\section*{Dendrite tip speed: comments in the margin}

A needle of pure solid grows at steady speed $V$ into melt whose far temperature $T_\infty$ lies below the melting point $T_m$. Its tip radius is $R$ and the heat diffusivity is $D$. The result under comment is
\begin{equation}
R=\frac{d_0}{\sigma P},\qquad V=\frac{2D\sigma P^2}{d_0},\qquad \Delta=P\,e^{P}E_1(P),
\label{eq:result}
\end{equation}
with $E_1(P)=\int_P^\infty e^{-t}\,dt/t$ and
\begin{equation}
P=\frac{VR}{2D},\qquad \sigma=\frac{2Dd_0}{R^2V},\qquad \Delta=\frac{c\,(T_m-T_\infty)}{L},\qquad d_0=\frac{\gamma T_m c}{L^2}.
\label{eq:defs}
\end{equation}
Here $\gamma$ is the solid--melt surface energy, taken as isotropic. The heat capacity $c$ and latent heat $L$ are per volume, and $c$ and $D$ are the same in both phases. The front is in local equilibrium, the melt does not flow, and $0<\Delta<1$.

\paragraph{Beside $d_0$: per volume or per mass?}
With $c$ and $L$ per volume, $\gamma T_mc/L^2$ is a length. If the data are per mass, $c=\rho c'$ and $L=\rho L'$ at density $\rho$, so that $d_0=\gamma T_mc'/(\rho L'^2)$. One factor of density survives.

\paragraph{Beside $P$: why does one number fix the heat field?}
Let $u=c(T-T_\infty)/L$. In the frame of the tip, which advances along $+z$, steady heat flow obeys $D\nabla^2u+V\partial_zu=0$. Put the origin at the focus of the paraboloid, let $r$ be the distance from it, and define $w=(r+z)/R$. The surface $w=1$ is a paraboloid of revolution with tip radius $R$. Differentiation gives
\begin{equation}
\nabla^2w=\frac{2}{rR},\qquad |\nabla w|^2=\frac{2w}{rR},\qquad \partial_zw=\frac{w}{r}.
\label{eq:geometry}
\end{equation}
For $u=u(w)$ the common factor $1/r$ cancels, and the heat equation becomes
\begin{equation}
w\,u''+(1+Pw)\,u'=0 .
\label{eq:ode}
\end{equation}

Now take the front and the solid at the uniform temperature $T_m$. The latent heat then leaves through the melt. With $n$ the normal pointing into the melt, the balance is $Vn_z=-D\,\partial_nu$, or
\begin{equation}
V\,\partial_zw=-D\,u'\,|\nabla w|^2
\quad\Longrightarrow\quad u'(1)=-P .
\end{equation}
Here too $r$ cancels, so the balance holds at every point of the front. Equation \eqref{eq:ode} then gives $u'=-P\,e^{P}e^{-Pw}/w$. Integration from the front to infinity yields the Ivantsov relation in \eqref{eq:result}.

\paragraph{Beside ``$P$ follows from the undercooling'': is there one root?}
Substitute $t=P(w-1)$ in that integral:
\begin{equation}
\Delta=\int_0^\infty \frac{P}{P+t}\,e^{-t}\,dt .
\end{equation}
At each $t>0$ the integrand rises with $P$. The integral therefore climbs steadily from 0 at $P\to0$ to 1 at $P\to\infty$, and each $\Delta$ between 0 and 1 has one $P$.

\paragraph{Beside ``combining'': why is a second relation needed?}
The Ivantsov relation fixes the product $VR=2DP$ and leaves a family of needles, from thin and fast to thick and slow. The selection rule fixes $VR^2=2Dd_0/\sigma$. In logarithms,
\begin{equation}
\begin{pmatrix}1&1\\1&2\end{pmatrix}
\begin{pmatrix}\ln V\\ \ln R\end{pmatrix}
=\begin{pmatrix}\ln(2DP)\\ \ln(2Dd_0/\sigma)\end{pmatrix},
\end{equation}
where each logarithm is taken of the number in fixed units. The determinant is 1, so the pair $(V,R)$ is unique. Subtracting the rows gives $R$, and the first row then gives $V$.

\paragraph{Beside $\sigma$: a model that supplies it.}
The definitions leave $\sigma$ open. A model with three amplitudes produces a value. Take a flat front that moves at the speed $V$ of the needle, and measure lengths in $\ell=2D/V$. Its unperturbed field is $u=e^{-2z}$ in the melt and $u=1$ in the solid. The gradient in the melt at the front is $-V/D$ in ordinary units, which is also the gradient that the heat balance demands at the needle tip.

Give the front a stationary ripple $z=\varepsilon\cos kx$. With $s=\sqrt{1+k^2}$, the fields that satisfy $\nabla^2u+2\,\partial_zu=0$ and whose ripple part decays away from the front are
\begin{equation}
u_{\rm melt}=e^{-2z}+a\,e^{-(s+1)z}\cos kx,\qquad
u_{\rm solid}=1+b\,e^{(s-1)z}\cos kx .
\end{equation}
To first order in the amplitudes, the curvature is $k^2\varepsilon\cos kx$, positive where the solid bulges into the melt. The Gibbs--Thomson condition sets both fields at the front to $1-\delta k^2\varepsilon\cos kx$, with $\delta=d_0/\ell$. The heat balance requires that the first-order difference of the two normal gradients vanish. Together,
\begin{equation}
\begin{pmatrix}1&0&\delta k^2-2\\0&1&\delta k^2\\ s+1&s-1&-4\end{pmatrix}
\begin{pmatrix}a\\b\\ \varepsilon\end{pmatrix}=0 .
\label{eq:matrix}
\end{equation}
The entry $-2$ comes from the slope of $e^{-2z}$ at the displaced front, and $-4$ comes from its second derivative. The determinant is
\begin{equation}
2(s-1)-2s\,\delta k^2=2(s-1)\bigl[1-\delta\,s(s+1)\bigr],
\end{equation}
because $k^2=s^2-1$. A ripple with $k>0$ has $s>1$, so it is stationary when
\begin{equation}
s(s+1)=\frac{\ell}{d_0}.
\label{eq:neutral}
\end{equation}

\paragraph{Beside ``selection'': the closure, and the solution.}
The link between ripple and needle is a premise of this model: the tip radius equals the wavelength of the stationary ripple, $R=2\pi\ell/k$. Since $P=R/\ell$, this means $k=2\pi/P$. Equation \eqref{eq:neutral} then gives the whole solution, with $P$ as parameter:
\begin{equation}
s=\sqrt{1+\frac{4\pi^2}{P^2}},\qquad
V=\frac{2D}{d_0\,s(s+1)},\qquad
R=P\,d_0\,s(s+1),\qquad
\Delta=P\,e^PE_1(P).
\label{eq:model}
\end{equation}
No expansion in $P$ has been made.

\paragraph{Beside $V=2D\sigma P^2/d_0$: does the model obey it?}
Insert \eqref{eq:model} into the definition of $\sigma$ and use $P^2(s^2-1)=4\pi^2$:
\begin{equation}
\sigma(P)=\frac{1}{P^2s(s+1)}=\frac{1}{4\pi^2}\left(1-\frac1s\right).
\label{eq:sigma}
\end{equation}
With this $\sigma$, both formulas for $R$ and $V$ in \eqref{eq:result} hold identically in the model. What the model adds is a test of the further assumption that $\sigma$ is a constant. As $P\to0$, $s$ grows without bound and $\sigma$ tends to $\sigma_0=1/(4\pi^2)$, which is 0.0253. At finite $P$, the constant-$\sigma_0$ formula gives a speed $V_0$ and a radius $R_0$ with
\begin{equation}
\frac{V}{V_0}=1-\frac1s,\qquad \frac{R}{R_0}=\frac{s}{s-1},\qquad VR=V_0R_0 .
\end{equation}
The product agrees because it belongs to the Ivantsov relation, which both versions share.

\paragraph{Beside the numbers: a model metal melt at 100 K undercooling.}
All material parameters here are assumed: $T_m$ = 1700 K, $L$ = 2000 J/cm$^3$, $c$ = 5 J/(cm$^3$\,K), $D$ = 10 mm$^2$/s and $\gamma$ = 0.4 J/m$^2$. The speeds and radii below belong to this model melt. They give $L/c$ = 400 K and $d_0$ = 0.850 nm.

At 100 K the dimensionless undercooling is $\Delta$ = 0.250, and the Ivantsov relation gives $P$ = 0.145. Then $s$ = 43.5 and $\sigma$ = 0.0247. The tip speed is $V$ = 12.2 m/s and the tip radius is $R$ = 238 nm. The constant-$\sigma_0$ formula gives $V_0$ = 12.5 m/s and $R_0$ = 232 nm. The model speed is lower by 2.30 percent.

The same steps at two further undercoolings give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$T_m-T_\infty$ (K) & $P$ & $V$ (m/s) & $V_0$ (m/s) & $R$ (nm) & $V/V_0$\\
\hline
50 & 0.0473 & 1.32 & 1.33 & 715 & 0.992\\
100 & 0.145 & 12.2 & 12.5 & 238 & 0.977\\
150 & 0.314 & 55.9 & 58.9 & 112 & 0.950\\
\hline
\end{tabular}
\end{center}

The last column falls with undercooling because $P$ rises with $\Delta$, while $s$ falls as $P$ rises.

\paragraph{Beside $P^2$: is the speed quadratic in the undercooling?}
It is quadratic in $P$ at fixed $\sigma$. Differentiating the Ivantsov relation gives
\begin{equation}
\frac{d\ln\Delta}{d\ln P}=1+P-\frac{P}{\Delta}
\quad\Longrightarrow\quad
\left.\frac{d\ln V}{d\ln\Delta}\right|_{\sigma}=\frac{2}{1+P-P/\Delta}.
\end{equation}
At 100 K the local exponent in the model melt is 3.53. A small relative error in the undercooling is multiplied by this factor in the predicted speed.

\paragraph{Beside ``front at $T_m$'': what does the curved tip cost?}
A paraboloid has total curvature $2/R$ at its tip. The Gibbs--Thomson condition lowers $u$ there by
\begin{equation}
\frac{2d_0}{R}=2\sigma P ,
\end{equation}
which the Ivantsov step left out. In the model melt at 100 K this is 2.86 percent of $\Delta$. To follow its effect, give the whole front the temperature of the tip. The front is still isothermal, so the earlier derivation applies with a reduced driving term:
\begin{equation}
P\,e^PE_1(P)+2\sigma(P)\,P=\Delta .
\end{equation}
The added term is positive. The Ivantsov part must therefore be smaller than $\Delta$, and $P$ drops. By \eqref{eq:model}, $s$ then rises and $V$ falls. The numbers are $P$ = 0.138 and $V$ = 11.1 m/s, against 0.145 and 12.2 m/s without the shift.

The plot below shows the tip speed against the undercooling for the constant-$\sigma_0$ formula, the model with its front at $T_m$, and the model with the whole front at the temperature of the tip, with $L/c$ = 400 K, $d_0$ = 0.850 nm and $D$ = 10 mm$^2$/s held fixed. All three speeds rise ever more steeply. The variation of $\sigma$ and the curvature shift each lower the speed, and both gaps widen with undercooling.

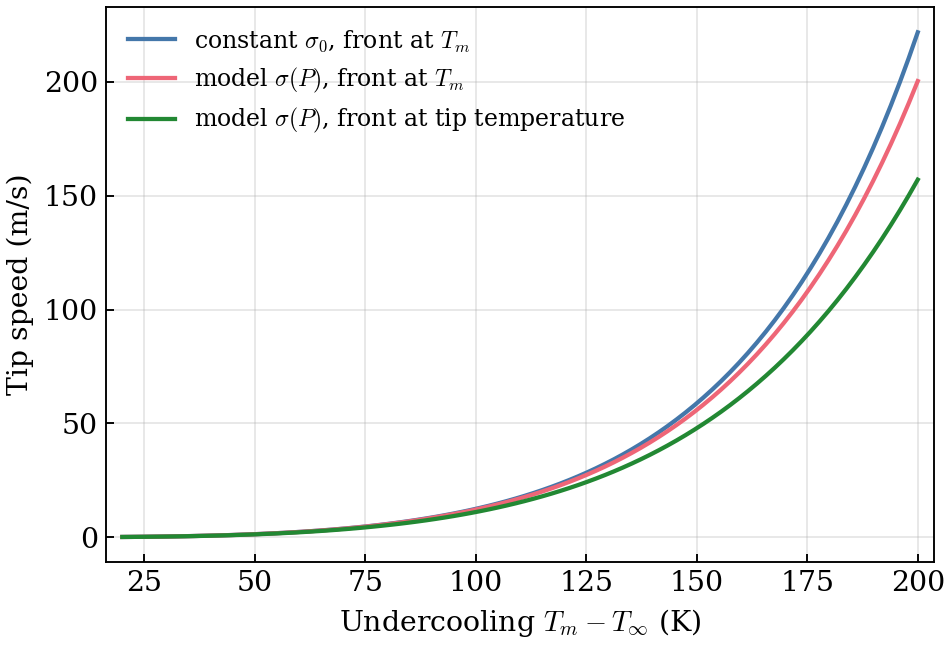

\paragraph{Beside other definitions of the P\'eclet number.}
If $p=VR/D$ is used in place of $P$, then $p=2P$. With $\sigma$ defined as in \eqref{eq:defs}, the result reads
\begin{equation}
R=\frac{2d_0}{\sigma p},\qquad V=\frac{D\sigma p^2}{2d_0},\qquad \Delta=\frac p2\,e^{p/2}E_1\!\left(\frac p2\right).
\end{equation}
Putting $p$ into \eqref{eq:result} without the halves would multiply the speed by 4 at a given value of $P$.